# Plan: measure the 2s–1s spacing on a stepped spacer

We want to see how a nearby metal shifts the exciton lines of a MoS₂-like monolayer in boron nitride. The map treats the carriers as point charges above a perfect metal, in an insulator of relative permittivity 4. Its contours give the hole's energy in the field of the electron's image, which lies 5 nm below the metal surface.

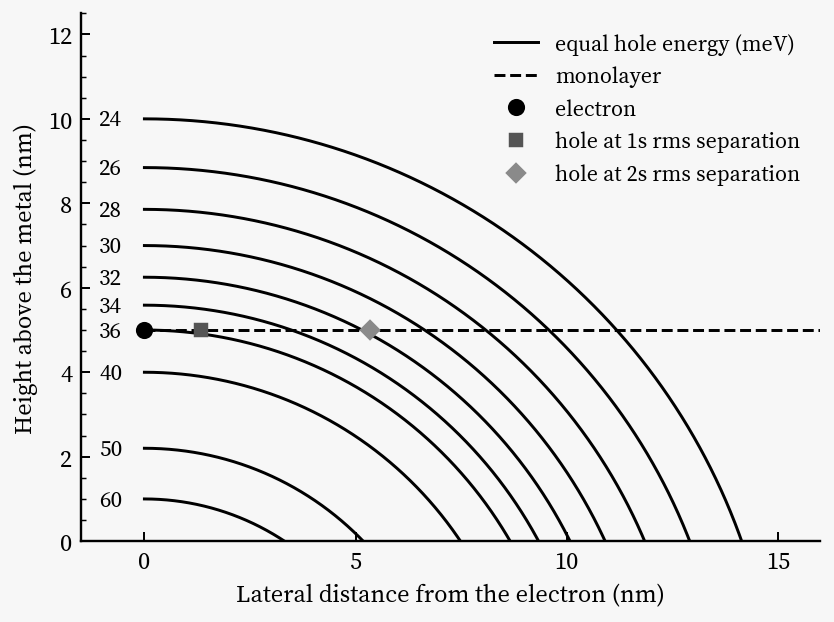

The metal's net shift of the pair is the contour value at the hole minus the value at the electron: the second number is what the two carriers gain from their own images. The square has barely left the electron's 36 meV contour, while the diamond lies just beyond the 32 meV one. So 1s will serve as the reference line and 2s as the signal.

**Choose the step.** The map also covers a thinner spacer, because only the distance to the image matters. With the layer 3 nm above the metal, that distance is 6 nm straight down, which is height 1 nm on this map. Start there at zero lateral distance, then move right to the diamond's lateral position, interpolating between contours. The drop in energy is the estimated 2s redshift at 3 nm. Compare it with the drop from electron to diamond along the dashed line.

**Expect less than you read.** The monolayer's own polarizability weakens the effect. Solving for the bound states with it included, using rough MoS₂ parameters, gives 2s redshifts of 2.7 meV at 5 nm and 8.5 meV at 3 nm. The 1s line moves by under 1 meV in both cases.

**Measure.** Put one flake across 3, 5 and 10 nm spacer regions over the same metal. Gate each region to neutrality, since doping could mimic the shift, and record both lines in reflectance. The model predicts that the 2s–1s spacing narrows by about 2 meV from 10 to 5 nm, and by a further 5 meV from 5 to 3 nm.